# Self-heating hot spot: wall velocity and retrapping current

## Model and result

A superconducting film strip of width $w$ and thickness $d$ runs along the whole $x$ axis. It lies on a substrate held at $T_b<T_c$. Write $\Delta T=T_c-T_b$. The premises are:

1. One temperature $T(x,t)$, uniform over the cross-section, describes the film.
2. The heat capacity per unit volume $c$ and the thermal conductivity $\kappa$ are constants, the same in the normal and superconducting phases.
3. The film loses the power $h(T-T_b)$ per unit area of contact with the substrate, with $h$ constant.
4. The resistivity is a constant $\rho$ for $T>T_c$ and zero for $T\le T_c$. The threshold $T_c$ does not depend on the current.
5. The current $I>0$ is constant in time, with uniform density $j=I/(wd)$.

A slice of length $dx$ has volume $wd\,dx$ and contact area $w\,dx$. Its energy balance, divided by the volume, is

$$c\,\frac{\partial T}{\partial t}=\kappa\,\frac{\partial^2T}{\partial x^2}-\frac hd\,(T-T_b)+\rho j^2\,H(T-T_c),\tag{1}$$

where $H(y)=1$ for $y>0$ and $H(y)=0$ otherwise. Define a length, a time and a speed:

$$\ell=\sqrt{\frac{\kappa d}{h}},\qquad \tau=\frac{cd}{h},\qquad v_0=\frac{\ell}{\tau}=\frac1c\sqrt{\frac{h\kappa}{d}}.\tag{2}$$

Put $\xi=x/\ell$, $s=t/\tau$ and $\theta=(T-T_b)/\Delta T$. Division of (1) by $h\Delta T/d$ gives

$$\partial_s\theta=\partial_\xi^2\theta-\theta+\psi\,H(\theta-1),\qquad \psi=\frac{\rho j^2d}{h\,\Delta T}=\frac{R_{\rm sq}I^2}{w^2h\,\Delta T}.\tag{3}$$

Here $R_{\rm sq}=\rho/d$ is the sheet resistance. The parameter $\psi$ is the Joule heating of the normal phase divided by the cooling at $T_c$.

Equation (3) has the uniform superconducting state $\theta=0$ at every current. For $\psi>1$ it also has the uniform normal state $\theta=\psi$, at the temperature $T_h=T_b+\psi\,\Delta T$.

A *wall* joins these two states. Convention: the normal phase lies on the left, and the wall position is the point where $T=T_c$. A velocity $v>0$ then means that the normal region grows. The scaled velocity is $u=v/v_0$.

**Result.** For $\psi>1$ a wall in steady motion has the velocity

$$v=v_0\,\frac{\psi-2}{\sqrt{\psi-1}}.\tag{4}$$

The *retrapping current* is defined as the current at which this wall is at rest:

$$I_r=w\sqrt{\frac{2h\,(T_c-T_b)}{R_{\rm sq}}}.\tag{5}$$

## Route 1: matching in the moving frame

### Reduction to an ordinary differential equation

Seek a bounded profile that moves rigidly, $\theta=\theta(z)$ with $z=\xi-us$. Let it cross the threshold once, at $z=0$, with $\theta>1$ for $z<0$ and $\theta<1$ for $z>0$. Since $\partial_s\theta=-u\theta'$, equation (3) becomes

$$\theta''+u\theta'-\theta+\psi\,H(-z)=0.\tag{6}$$

On each side this is linear with constant coefficients.

### Solutions on the two sides

A homogeneous solution $e^{\lambda z}$ requires $\lambda^2+u\lambda-1=0$. The product of the roots is $-1$, so one is positive and one negative for every real $u$. Call them $q$ and $-p$:

$$p=\frac{\sqrt{u^2+4}+u}{2},\qquad q=\frac{\sqrt{u^2+4}-u}{2},\qquad pq=1,\qquad p-q=u.\tag{7}$$

On the cold side, boundedness as $z\to+\infty$ removes $e^{qz}$. On the hot side the constant $\psi$ is a particular solution, and boundedness as $z\to-\infty$ removes $e^{-pz}$. A finite heat flux requires a continuous temperature, so $\theta(0)=1$ fixes both remaining amplitudes:

$$\theta(z)=\begin{cases}\psi-(\psi-1)\,e^{qz}, & z<0,\\ e^{-pz}, & z>0.\end{cases}\tag{8}$$

The upper branch exceeds 1, as supposed, if and only if $\psi>1$. The lower branch stays below 1 because $p>0$.

### Matching the heat flux

Integrate (6) from $-\epsilon$ to $\epsilon$ and let $\epsilon\to0$. The source is bounded and $\theta$ is continuous, so all terms except the first vanish. Hence $\theta'$ is continuous at the wall. From (8), $\theta'(0^+)=-p$ and $\theta'(0^-)=-(\psi-1)q$, so

$$p=(\psi-1)\,q.\tag{9}$$

With $q=1/p$ this gives $p^2=\psi-1$. Then (7) yields

$$u=p-\frac1p=\sqrt{\psi-1}-\frac{1}{\sqrt{\psi-1}}=\frac{\psi-2}{\sqrt{\psi-1}},$$

which is (4). The wall is at rest for $\psi=2$. By (3) this means $R_{\rm sq}I^2/w^2=2h\,\Delta T$, which is (5).

The profile is now fixed as well. It decays over the length $\ell/\sqrt{\psi-1}$ on the cold side and approaches $T_h$ over the length $\ell\sqrt{\psi-1}$ on the hot side. Both lengths equal $\ell$ at $I_r$.

### Check by a first integral

Multiply (6) by $\theta'$ and integrate over all $z$. The term $\theta'\theta''$ integrates to zero, since $\theta'$ vanishes at both ends. In the source and cooling terms change the variable to $\theta$, which falls from $\psi$ to 0:

$$u\int_{-\infty}^{\infty}\theta'^2\,dz=\int_0^\psi\big[\psi H(\theta-1)-\theta\big]\,d\theta=\frac{\psi(\psi-2)}{2}.\tag{10}$$

The integral on the left is positive. So $u$ has the sign of $\psi-2$, and the wall rests when heating minus cooling, integrated over temperature, is zero. For the profile (8) with (9), that integral is $p/2+p^3/2=p\psi/2$. Equation (10) then returns $u=(\psi-2)/p$.

## Route 2: superposition of heat pulses

### Response to a point pulse

Treat the normal region as a prescribed heater. Equation (3) is then linear on the whole line. Compute the temperature that this heater produces, and afterwards require that its edge be at $T_c$.

Without the source, the substitution $\theta=e^{-s}\phi$ turns (3) into the diffusion equation $\partial_s\phi=\partial_\xi^2\phi$, whose kernel is the Gaussian. A unit heat pulse released at the origin therefore gives, after a scaled time $\sigma>0$,

$$G(\xi,\sigma)=\frac{e^{-\sigma}}{\sqrt{4\pi\sigma}}\,\exp\!\left(-\frac{\xi^2}{4\sigma}\right),\qquad \int_{-\infty}^{\infty}G\,d\xi=e^{-\sigma}.\tag{11}$$

An initial profile at time $s_0$ contributes at most $e^{-(s-s_0)}\sup|\theta(\xi,s_0)|$ at time $s$. Take $\theta$ bounded for all past times and let $s_0\to-\infty$, which removes this contribution.

Let the normal region be $\xi<X(s)$. Duhamel's principle for the linear equation sums the pulses of all ages $\sigma$:

$$\theta(\xi,s)=\psi\int_0^\infty d\sigma\int_{-\infty}^{X(s-\sigma)}G(\xi-\xi',\sigma)\,d\xi'.\tag{12}$$

### Uniformly moving edge

Use $\operatorname{erfc}y=(2/\sqrt\pi)\int_y^\infty e^{-y'^2}dy'$. The inner integral of (12) is $\tfrac12e^{-\sigma}\operatorname{erfc}\{[\xi-X(s-\sigma)]/(2\sqrt\sigma)\}$. For $X(s)=us$ one has $\xi-X(s-\sigma)=z+u\sigma$, with $z=\xi-us$ as before. Thus

$$\theta=\frac\psi2\int_0^\infty e^{-\sigma}\operatorname{erfc}\!\left(\frac{z+u\sigma}{2\sqrt\sigma}\right)d\sigma.\tag{13}$$

This depends on position and time through $z$ alone, so the profile moves rigidly. Because erfc falls monotonically from 2 to 0, the profile falls monotonically from $\psi$ to 0.

### Self-consistency

The heater must coincide with the region $\theta>1$. For a falling profile this amounts to the single condition $\theta=1$ at $z=0$:

$$\frac\psi2\,J(u)=1,\qquad J(u)=\int_0^\infty e^{-\sigma}\operatorname{erfc}\!\left(\frac{u\sqrt\sigma}{2}\right)d\sigma.\tag{14}$$

Integrate by parts. The boundary term is $\operatorname{erfc}0=1$, and

$$\frac{d}{d\sigma}\operatorname{erfc}\!\left(\frac{u\sqrt\sigma}{2}\right)=-\frac{u}{2\sqrt{\pi\sigma}}\,e^{-u^2\sigma/4}.$$

With $\int_0^\infty\sigma^{-1/2}e^{-a\sigma}d\sigma=\sqrt{\pi/a}$ for $a>0$, the result for either sign of $u$ is

$$J(u)=1-\frac{u}{2\sqrt\pi}\int_0^\infty\frac{e^{-(1+u^2/4)\sigma}}{\sqrt\sigma}\,d\sigma=1-\frac{u}{\sqrt{u^2+4}}.\tag{15}$$

Condition (14) becomes

$$\frac{u}{\sqrt{u^2+4}}=\frac{\psi-2}{\psi}.\tag{16}$$

The left side rises monotonically from $-1$ to $1$. The right side lies in that open interval if and only if $\psi>1$. There is therefore one velocity for each $\psi>1$ and none for $\psi\le1$.

Squaring gives $u^2[\psi^2-(\psi-2)^2]=4(\psi-2)^2$, or $u^2(\psi-1)=(\psi-2)^2$. By (16), $u$ has the sign of $\psi-2$. This is (4).

At rest $J(0)=1$, and the edge sits at $\theta=\psi/2$. The kernel is even, so a heated half-line gives its edge half the temperature rise of a fully heated line. Setting this half equal to $\Delta T$ gives $\psi=2$ and hence (5).

### Stationary hot spot of finite length

Let the heater be the fixed interval $|\xi|<\Lambda/2$, of physical length $L=\Lambda\ell$. The integral $\int_0^\infty\sigma^{-1/2}e^{-\sigma-a^2/\sigma}d\sigma=\sqrt\pi\,e^{-2|a|}$ gives the static kernel

$$\int_0^\infty G(\xi,\sigma)\,d\sigma=\tfrac12e^{-|\xi|}.$$

Integration over the heater gives

$$\theta(\xi)=\begin{cases}\psi\,\big(1-e^{-\Lambda/2}\cosh\xi\big), & |\xi|\le\Lambda/2,\\ \psi\,\sinh(\Lambda/2)\,e^{-|\xi|}, & |\xi|\ge\Lambda/2.\end{cases}$$

This profile falls with $|\xi|$. Self-consistency is again the condition $\theta=1$ at the edge, now $\psi(1-e^{-\Lambda})/2=1$. The hot spot is therefore stationary at the current

$$I_s(L)=\frac{I_r}{\sqrt{1-e^{-L/\ell}}}.\tag{17}$$

For every finite length $I_s>I_r$, and $I_s\to I_r$ as $L/\ell\to\infty$. A *long* hot spot, stationary at $I_r$, means this limit.

## What each route assumes

**Both routes** use premises 1 to 5, an infinite strip and a bounded temperature. Both take steady motion as a premise and determine its speed. Premise 4 includes the assumption that the cold part carries $I$ without dissipation. Premise 5 holds the current fixed while the resistance of the strip changes. Equation (4) holds under these premises for a single wall and $\psi>1$.

**Route 1** assumes:

- The whole temperature field translates rigidly.
- The profile crosses $T_c$ once. The solution (8) confirms this afterwards.
- Temperature and heat flux are continuous at the wall.
- The equation is linear with constant coefficients on each side separately.

The last condition allows different coefficients in the two phases. Give them the conductivities $\kappa_n$ (normal) and $\kappa_s$ (superconducting), with a common $h$. For a wall at rest the heat capacity drops out, and the decay lengths are $\ell_{n,s}=\sqrt{\kappa_{n,s}d/h}$. Continuity of the flux reads $\kappa_s/\ell_s=(\psi-1)\,\kappa_n/\ell_n$. The wall then rests at

$$\psi=1+\sqrt{\kappa_s/\kappa_n}.$$

The factor 2 in (5) is the case $\kappa_s=\kappa_n$ of premise 2.

**Route 2** assumes:

- One linear operator acts on the whole line. The single kernel (11) needs the same $c$, $\kappa$ and $h$ in both phases.
- The heating has a fixed strength wherever the film is normal, so that the shape of the normal region specifies the source.
- The edge has moved uniformly since the infinite past. In (12), pulses older than $\sigma_0$ contribute at most $\psi e^{-\sigma_0}$ to $\theta$.

Route 2 imposes no matching of slopes. Rigid translation and the single crossing follow from (13). That profile is thus a bounded, rigidly moving solution with one crossing, and so it coincides with (8).

## Dependence on current

Equations (3) and (5) give $\psi=2i^2$ with $i=I/I_r$. Hence

$$v=v_0\,\frac{2(i^2-1)}{\sqrt{2i^2-1}},\qquad \frac{du}{d\psi}=\frac{\psi}{2(\psi-1)^{3/2}}>0.\tag{18}$$

The velocity rises monotonically with the current.

- For $I\le I_r/\sqrt2$ there is no uniform normal state and no wall.
- For $I_r/\sqrt2<I<I_r$ the normal state exists, but the wall retreats into it and restores superconductivity.
- To first order in $I-I_r$, the velocity is $v=4v_0(I-I_r)/I_r$.
- For $I>I_r$ the normal region grows. As $\psi\to\infty$, the ratio of $v$ to $v_0\sqrt\psi=(j/c)\sqrt{\rho\kappa/\Delta T}$ tends to 1, and this limiting speed does not contain $h$.

The current $I_r$ contains neither $c$ nor $\kappa$. These two enter the velocity through $v_0$.

The current in units of $I_r$ alone fixes the scaled velocity $v/v_0$, which is plotted from (18) together with its first-order form and its large-current limit. The retreat becomes arbitrarily fast as $I$ falls toward $I_r/\sqrt2$, and the velocity changes sign at $I_r$, where the first-order line is tangent to the curve. At higher currents the velocity bends away from this line and approaches $v_0\sqrt\psi$ from below.

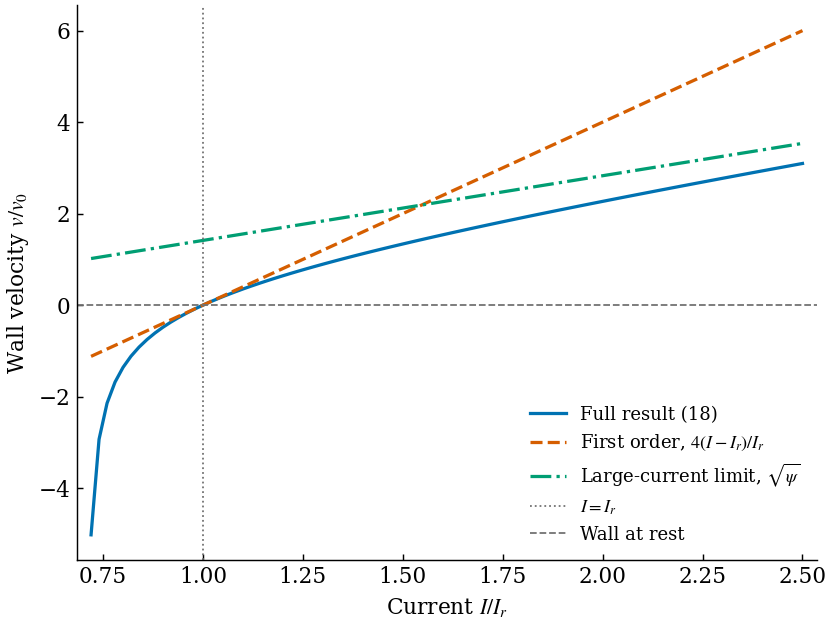

## A model nanowire

Take a model of an NbN nanowire on sapphire with $w$ = 100 nm and $d$ = 4 nm, at $T_b$ = 4 K. The following are assumed round parameters, and the results belong to this model:

- $T_c$ = 10 K
- $R_{\rm sq}$ = 400 Ω
- $h$ = 10⁵ W/(m² K)
- $\kappa$ = 0.1 W/(m K)
- $c$ = 5000 J/(m³ K)

Equation (2) gives $\ell$ = 63.2 nm, $\tau$ = 200 ps and $v_0$ = 316 m/s. Equation (5) gives $I_r$ = 5.48 µA. The uniform normal state exists above 3.87 µA. Equations (3), (4) and (8) give the following walls.

| $I/I_r$ | $I$ (µA) | $\psi$ | $T_h$ (K) | $v$ (m/s) | Cold-side decay length (nm) |
|---|---|---|---|---|---|
| 0.8 | 4.38 | 1.28 | 11.7 | −430 | 120 |
| 0.9 | 4.93 | 1.62 | 13.7 | −153 | 80.3 |
| 1 | 5.48 | 2 | 16 | 0 | 63.2 |
| 1.2 | 6.57 | 2.88 | 21.3 | 203 | 46.1 |
| 1.5 | 8.22 | 4.50 | 31 | 423 | 33.8 |

By (17), a hot spot of length 100 nm is stationary at a current 12 % above $I_r$. For a length of 500 nm the excess is 0.018 %.

A hot spot of length $L$ has the resistance $R_{\rm sq}L/w$. With its two walls taken as isolated, it lengthens at the rate $2v$, and its resistance changes at the rate $2vR_{\rm sq}/w$. At $I/I_r$ = 1.2 this rate is 1620 Ω/ns.